SOLUTION KEY: BORN–HABER CYCLE AND THE HYPOTHETICAL COMPOUND CaF

QUESTION

A metal M and a halogen X form crystals MXₙ with ions Mⁿ⁺ and X⁻.
(a) Derive the lattice enthalpy of MXₙ from thermochemical quantities by two different methods.
(b) By each method, find the enthalpy of the reaction 2MX(s) → M(s) + MX₂(s).
(c) Evaluate both for a model of CaF and CaF₂, and decide whether CaF is stable.

CONVENTIONS

All energies are per formula unit, or per reaction as written.

Lₙ: lattice enthalpy ΔH_L of MXₙ(s) → Mⁿ⁺(g) + nX⁻(g), positive for a bound crystal
Hₙ: formation enthalpy ΔH_f of M(s) + (n/2)X₂(g) → MXₙ(s)
S: sublimation enthalpy ΔH_sub of M(s) → M(g)
Iₖ: k-th ionisation energy of M
D: atomisation enthalpy ΔH_at of ½X₂(g) → X(g), per atom X
A: electron affinity EA of X, positive if attachment releases energy

The results to be derived are

(1) Lₙ = S + (I₁ + … + Iₙ) + n(D − A) − Hₙ
(2) ΔH_d = 2L₁ − L₂ + I₂ − I₁ − S

where ΔH_d is the enthalpy of the reaction in (b).

DERIVATION A: HESS'S LAW

Enthalpy is a function of state. At a common temperature T and pressure, the enthalpy of a reaction is therefore the sum over any sequence of steps that joins the same initial and final states. Take the crystal apart through the elements:

Step 1. MXₙ(s) → M(s) + (n/2)X₂(g): −Hₙ
Step 2. M(s) → M(g): S
Step 3. M(g) → Mⁿ⁺(g) + n e⁻: I₁ + … + Iₙ + n hₑ
Step 4. (n/2)X₂(g) → nX(g): nD
Step 5. nX(g) + n e⁻ → nX⁻(g): −nA − n hₑ

Here hₑ is the thermal enthalpy of one free electron. The atoms and ions are taken as ideal gases in their ground levels. An atom and its ion then have the same thermal enthalpy, and no further terms appear in steps 3 and 5.

Adding the steps cancels M(s), X₂, M(g), X(g) and the electrons. The net reaction is MXₙ(s) → Mⁿ⁺(g) + nX⁻(g). The terms n hₑ cancel too, and the sum of the enthalpies is equation (1).

For part (b), solve (1) for the formation enthalpies:

H₁ = S + I₁ + D − A − L₁
H₂ = S + I₁ + I₂ + 2D − 2A − L₂

The solid metal is an element in its reference state and has zero formation enthalpy. Hence

ΔH_d = H₂ − 2H₁
= (S − 2S) + (I₁ + I₂ − 2I₁) + (2D − 2D) − (2A − 2A) − L₂ + 2L₁
= 2L₁ − L₂ + I₂ − I₁ − S,

which is equation (2). The halogen terms D and A have dropped out.

DERIVATION B: MECHANICAL WORK AND ENERGY LEVELS

Now let T = 0 and p = 0 with nuclei at rest, so that enthalpy equals energy. Count every energy from one zero: the neutral atoms M and X, at rest and far apart.

Ions far apart. Removing n electrons from M costs I₁ + … + Iₙ, and placing them on n atoms X returns nA. The level is

U∞ = I₁ + … + Iₙ − nA.

Crystal. Assemble the ions by uniform compression from infinite volume to the equilibrium volume V₀, with their charges held fixed. At volume V the crystal exerts the pressure p(V) = −dU/dV. Expanding it again from V₀ to infinity needs the external work

Lₙ = −∫ p dV (from V₀ to ∞) = U∞ − U(V₀).

The crystal therefore lies at

U(MXₙ) = I₁ + … + Iₙ − nA − Lₙ.

Elements. On the same scale the solid metal lies at −S, and n/2 molecules X₂ lie at −nD. The formation energy is the crystal level minus the level of the elements:

Hₙ = I₁ + … + Iₙ − nA − Lₙ + S + nD.

Solving for Lₙ gives equation (1).

Part (b) needs no formation enthalpy here. The levels are

initial: 2U(MX) = 2I₁ − 2A − 2L₁
final: −S + U(MX₂) = −S + I₁ + I₂ − 2A − L₂

Final minus initial is 2L₁ − L₂ + I₂ − I₁ − S, again equation (2).

THE WORK INTEGRAL FOR A MODEL CRYSTAL

Let r be the nearest cation–anion distance, and take point charges with a power-law repulsion:

U(r) − U∞ = −C/r + b/rᵐ, with C = M e²/(4πε₀) and m > 1.

M is the Madelung constant per formula unit, referred to r and including the ionic charges. Zero force at r₀ gives b = C r₀ᵐ⁻¹/m. The work of expansion is then

(3) L = ∫ (C/r² − C r₀ᵐ⁻¹/rᵐ⁺¹) dr (from r₀ to ∞) = (C/r₀)(1 − 1/m).

With V proportional to r³, the bulk modulus B = V d²U/dV² at V₀ is (m − 1)C/(9r₀V₀), where V₀ is the volume per formula unit. Hence

(4) m = 1 + 9BV₀r₀/C.

Madelung constants. Write 1/ρ = (2/√π)∫ exp(−ρ²u²) du from 0 to ∞, and carry out the lattice sum at fixed u first; this fixes the order of summation. With sums over all integers j, define

θ₂ = Σ exp[−(j + ½)²u²], θ₃ = Σ exp(−j²u²), θ₄ = Σ (−1)ʲ exp(−j²u²).

In rock salt the charges alternate on a simple cubic lattice, so

M_R = (2/√π)∫ (1 − θ₄³) du.

In fluorite the X⁻ ions form a simple cubic lattice of edge a/2, and M²⁺ ions fill alternate cube centres. Per formula unit, the sums over charge products are 2(θ₃³ + θ₄³) − 4 for M–M, 2θ₃³ − 2 for X–X and −4θ₂³ for M–X in both directions. Half their total counts each pair once. Since r₀ = (√3/2)(a/2),

M_F = (√3/2)(2/√π)∫ (3 + 2θ₂³ − 2θ₃³ − θ₄³) du.

The integrals, from 0 to ∞, give M_R = 1.7476 and M_F = 5.0388.

PART (c): NUMBERS

Compiled data for CaF₂ are a = 5.466 Å, C₁₁ = 164 GPa and C₁₂ = 44 GPa (Råsander 2015), and a cohesive energy of 5.36 eV per atom (listed in "On the Morphology of Group II Metal Fluoride Nanoc…"). They are used here as static values at T = 0. The cohesive energy is counted from neutral atoms, so three atoms give W = 16.1 eV per formula unit.

The remaining inputs are assumed parameters of the model: I₁ = 6.1 eV, I₂ = 11.9 eV, S = 1.8 eV and D = 0.8 eV. The hypothetical CaF is assumed to have the rock-salt structure, a nearest distance r₁ = 2.7 Å and the same exponent m as CaF₂. The energies below are therefore those of the model.

Lattice energy of CaF₂. The geometry gives r₀ = √3a/4 = 2.37 Å and V₀ = a³/4 = 40.8 Å³. For a cubic crystal B = (C₁₁ + 2C₁₂)/3 = 84.0 GPa. Equation (4) gives m = 7.28, and (3) gives L₂ = 26.4 eV.

Lattice energy of CaF. Equation (3) with M_R and r₁ gives L₁ = 8.04 eV.

Affinity from the cycle. Separating CaF₂ into atoms costs W, so H₂ = S + 2D − W. Inserting this in (1) for n = 2 gives

A = (W + I₁ + I₂ − L₂)/2 = 3.82 eV.

The cycle thus supplies an affinity without a measurement of electron attachment.

Route A. The formation enthalpies are

H₂ = −12.7 eV and H₁ = S + I₁ + D − A − L₁ = −3.16 eV.

Hence ΔH_d = H₂ − 2H₁ = −6.37 eV.

Route B. The gain in lattice energy is L₂ − 2L₁ = 10.4 eV. The cost of moving an electron between two M⁺ ions, less the energy returned when the neutral atom joins the metal, is I₂ − I₁ − S = 4.00 eV. Hence

ΔH_d = cost − gain = −6.37 eV, or −614 kJ per mole of reaction.

The two values agree identically because A was determined by inserting H₂ in (1), so that H₂ − 2H₁ reduces to (2). Their agreement checks the arithmetic and does not test the lattice model.

Decision. At T = 0 and p = 0 the Gibbs energy equals the enthalpy. H₁ is negative, so the model CaF is stable against decomposition into the elements. ΔH_d is negative as well, so it is unstable against 2CaF → Ca + CaF₂. A negative formation enthalpy alone does not establish the stability of a valence state.

Dependence on the assumed distance. Setting ΔH_d = 0 in (2) gives the threshold L₁* = (L₂ + S + I₁ − I₂)/2 = 11.2 eV. By (3), with m fixed, this corresponds to

r* = M_R e²(1 − 1/m)/(4πε₀L₁*) = 1.93 Å.

L₁ falls as r₁ grows, so ΔH_d is negative for every r₁ above r*. This threshold is shorter than the distance r₀ in CaF₂. With the other parameters held, CaF disproportionates for any r₁ equal to or greater than r₀.

At which distances r₁ is the model CaF stable against the elements, and at which against disproportionation? The figure shows H₁ and ΔH_d as functions of r₁, with m = 7.28 and all other parameters held at the values above. Between r* and 4.45 Å both enthalpies are negative, so CaF is stable against the elements there but still disproportionates.

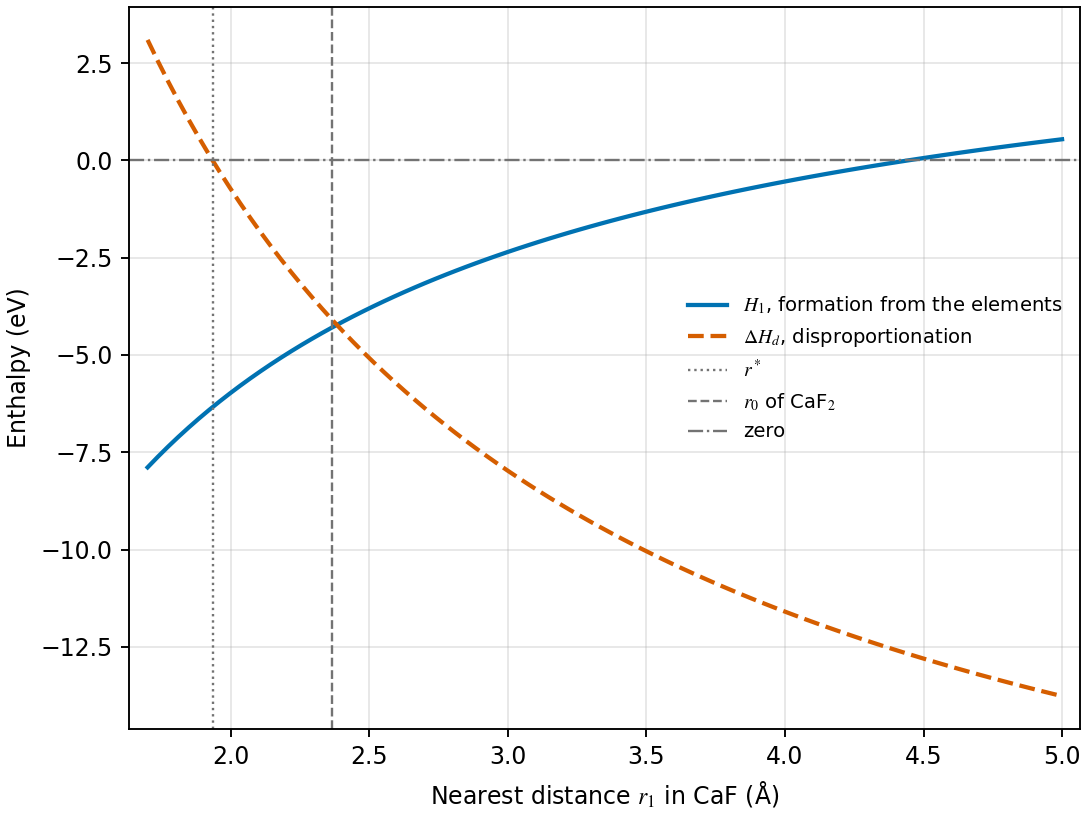

WHAT EACH ROUTE ASSUMES

Route A assumes that
• enthalpy is a function of state and all steps refer to the same T and p;
• the gaseous atoms and ions are ideal gases in their ground levels;
• the same electron enthalpy hₑ is used in ionisation and attachment.
It needs no force law and no statement about the bonding in the crystal.

Route B assumes that
• T = 0, p = 0 and the nuclei are at rest;
• all levels are counted from the same separated neutral atoms;
• the ionic charges stay fixed during expansion, and the pressure is −dU/dV.
Equation (1) follows for any such U(V) with a finite work of expansion.

The numbers in both routes further assume point charges, a power-law repulsion, the rock-salt structure for CaF, a common exponent m and the parameters marked as assumed.